# Concentric-cell stresses in a copper via array

## Problem

Copper vias of diameter $d$ = 5 µm stand on a square grid of pitch $s$ = 40 µm in a silicon matrix. The array is free of stress at 293 K and is heated uniformly to 343 K.

**Data**

- Copper stiffnesses (compiled values, Blaschke): $C_{11}$ = 168.3 GPa, $C_{12}$ = 121.2 GPa, $C_{44}$ = 75.7 GPa.
- Copper linear expansion (compiled value, Kaye and Laby Online): $\alpha_v$ = 16.5 ppm/K.
- Matrix linear expansion, assumed: $\alpha_s$ = 2.5 ppm/K.

**Model**

- Both solids are linear elastic and isotropic, with the same assumed $E$ and $\nu$. These are the Voigt averages of the copper stiffnesses.
- Stiffnesses and expansion coefficients are constant over the temperature interval.
- Each square cell is replaced by a circular cylinder of equal area, with a traction-free outer surface.
- The interface is bonded. The axial strain is uniform over the cell, and the net axial force is zero.

**Find**

- the stresses in the via;
- the stresses in the silicon at the interface;
- the pitch at which the interface hoop stress is 10 percent above its value for infinite pitch, with $d$ and the temperatures unchanged.

**Conventions.** Tension is positive. The via radius is $a=d/2$, the cell radius is $b$, and $f=a^2/b^2$ is the via area fraction. The misfit strain is $e=(\alpha_v-\alpha_s)\Delta T$, positive on heating when $\alpha_v>\alpha_s$. Strains are counted from the freely expanded silicon, so the stress-free strain is $e$ in the via and zero in the silicon.

## Solution

### Radial form of the stresses

Let $u(r)$ be the radial displacement and $\varepsilon_z$ the uniform axial strain. Then $\varepsilon_r=u'$ and $\varepsilon_\theta=u/r$. With Lamé constants $\lambda,\mu$, Hooke's law gives, in each region,

$$\sigma_r=\lambda\left(u'+\frac ur+\varepsilon_z\right)+2\mu u'+\text{const},$$

$$\sigma_\theta=\lambda\left(u'+\frac ur+\varepsilon_z\right)+2\mu\frac ur+\text{const}.$$

The constant carries the misfit and is the same in both lines. Radial equilibrium, $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$, becomes

$$(\lambda+2\mu)\frac{d}{dr}\left(u'+\frac ur\right)=0
\quad\Rightarrow\quad u=Cr+\frac Dr .$$

Hence $\sigma_r=A-B/r^2$ and $\sigma_\theta=A+B/r^2$, with $B=2\mu D$.

**Via.** Finite $u$ at $r=0$ requires $D=0$. With contact pressure $p$,

$$\sigma_r=\sigma_\theta=-p .$$

**Silicon.** The conditions $\sigma_r(b)=0$ and $\sigma_r(a)=-p$ give

$$A=\frac{f\,p}{1-f},\qquad B=Ab^2,\qquad
\sigma_\theta(a)=\frac{1+f}{1-f}\,p .$$

### Axial balance

Write $\sigma_z^v$ and $\sigma_z^s$ for the axial stresses in via and silicon. The in-plane means $(\sigma_r+\sigma_\theta)/2$ are $-p$ and $A$, so

$$E(\varepsilon_z-e)=\sigma_z^v+2\nu p,\qquad
E\varepsilon_z=\sigma_z^s-2\nu A .$$

Weight the first equation by $f$, the second by $1-f$, and add. The axial stresses cancel by zero net force, and the pressure terms cancel because $(1-f)A=fp$. Therefore

$$\varepsilon_z=f e,$$

$$\sigma_z^v=-(1-f)Ee-2\nu p,\qquad
\sigma_z^s=fEe+\frac{2\nu f p}{1-f}.$$

### Matching at the interface

Continuity of $u$ at $r=a$ means equal hoop strains:

$$e+\frac{-p-\nu(-p+\sigma_z^v)}{E}
=\frac{1}{E}\left[\frac{1+f}{1-f}\,p-\nu(-p+\sigma_z^s)\right].$$

Collect terms:

$$Ee=\frac{2p}{1-f}-\nu(\sigma_z^s-\sigma_z^v),\qquad
\sigma_z^s-\sigma_z^v=Ee+\frac{2\nu p}{1-f}.$$

Substitution gives $(1+\nu)Ee=2(1-\nu^2)p/(1-f)$, so

$$p=\frac{(1-f)Ee}{2(1-\nu)} .$$

Insert $p$ in the earlier expressions.

Via:

$$\boxed{\sigma_r=\sigma_\theta=-\frac{(1-f)Ee}{2(1-\nu)},\qquad
\sigma_z=-\frac{(1-f)Ee}{1-\nu}}$$

Silicon at $r=a$:

$$\boxed{\sigma_r=-\frac{(1-f)Ee}{2(1-\nu)},\quad
\sigma_\theta=\frac{(1+f)Ee}{2(1-\nu)},\quad
\sigma_z=\frac{fEe}{1-\nu}}$$

### Input quantities

**Geometry.** Equal areas require $\pi b^2=s^2$, hence

$$b=\frac{s}{\sqrt\pi},\qquad f=\frac{\pi d^2}{4s^2}.$$

So $b$ = 22.6 µm and $f$ = π(5 µm)²/[4(40 µm)²] = 0.0123.

**Elastic constants.** The Voigt averages for a cubic crystal are

$$\kappa=C_{12}+\frac{C_{11}-C_{12}}{3},\qquad
\mu=\frac{C_{11}-C_{12}}{5}+\frac{3}{5}\,C_{44}$$

for the bulk modulus $\kappa$ and the shear modulus $\mu$,

giving $\kappa$ = 137 GPa and $\mu$ = 54.8 GPa. Then

$$E=\frac{9\kappa\mu}{3\kappa+\mu},\qquad \nu=\frac{3\kappa-2\mu}{2(3\kappa+\mu)},$$

so $E$ = 145 GPa and $\nu$ = 0.323.

**Misfit.** The temperature rise is $\Delta T$ = 343 K − 293 K = 50 K. Thus

$e$ = (16.5 − 2.5) ppm/K × 50 K = 7.00 × 10⁻⁴.

**Stress scale.** Define $S=Ee/(1-\nu)$:

$S$ = (145 GPa)(7.00 × 10⁻⁴)/(1 − 0.323) = 150 MPa.

### Stresses in the via and the silicon

| Location | Component | Formula | Stress (MPa) |
|---|---|---|---|
| Via | $\sigma_r=\sigma_\theta$ | $-(1-f)S/2$ | −74.1 |
| Via | $\sigma_z$ | $-(1-f)S$ | −148 |
| Silicon, $r=a$ | $\sigma_r$ | $-(1-f)S/2$ | −74.1 |
| Silicon, $r=a$ | $\sigma_\theta$ | $(1+f)S/2$ | 76.0 |
| Silicon, $r=a$ | $\sigma_z$ | $fS$ | 1.84 |

On heating, the via is compressed along all three axes. The silicon at the interface is compressed radially and stretched along the hoop and the axis.

**Force check.** Per unit cell area, the via carries $f\sigma_z^v$ = −1.82 MPa and the silicon carries $(1-f)\sigma_z^s$ = 1.82 MPa. The sum is zero.

### Pitch for the given rise in hoop stress

At fixed $S$, infinite pitch means $f\to0$ and $\sigma_\theta(a)\to S/2$. The ratio to this limit is $1+f$. For a fractional increase $\eta$, set $f=\eta$:

$$s_\eta=\frac d2\sqrt{\frac{\pi}{\eta}} .$$

With $\eta$ = 10 percent, $s_\eta$ = 14.0 µm. The interface hoop stress is then 82.6 MPa.

The axial compression of the via contains $1-f$, so at this pitch it is 10 percent below its infinite-pitch value. The axial tension in the silicon is $\eta S$ = 15.0 MPa. Closer spacing thus lowers the via stresses and raises the hoop and axial tension in the silicon at the interface.

The pitch $s$ is varied in the plot of the axial via stress and the two tensile interface stresses in the silicon, with $d$ = 5 µm and $\Delta T$ = 50 K held fixed. All three change steeply below $s_\eta$ and level off toward wide spacing, where the axial tension in the silicon nearly vanishes. The in-plane via stress, not drawn, is half the axial one at every pitch.

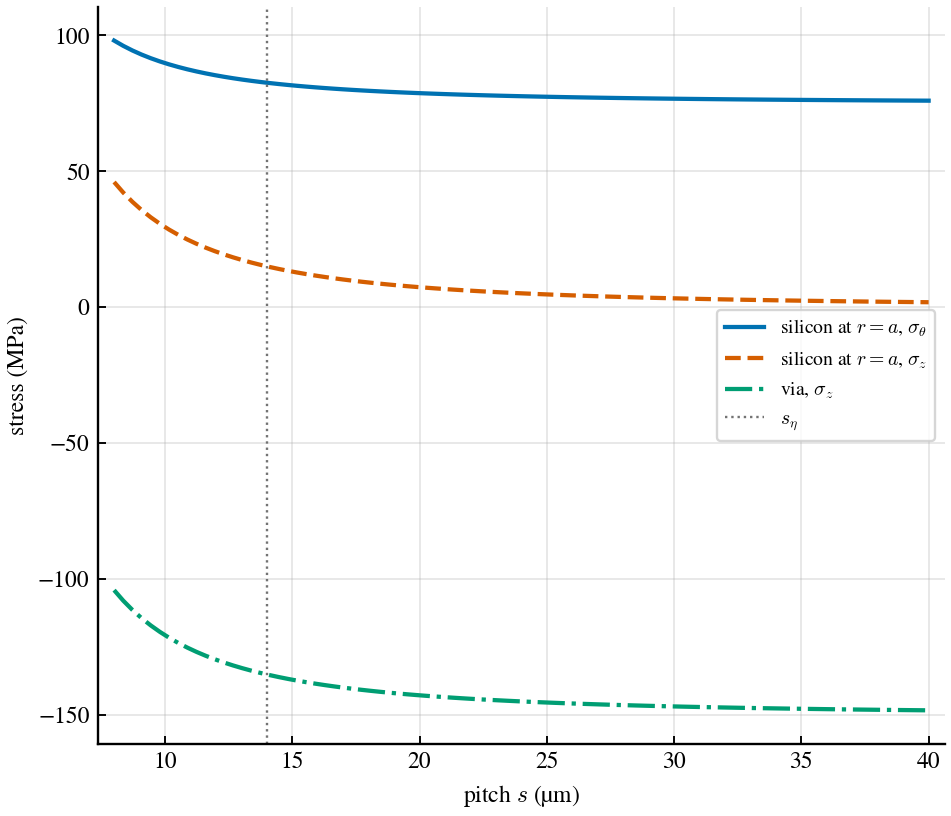

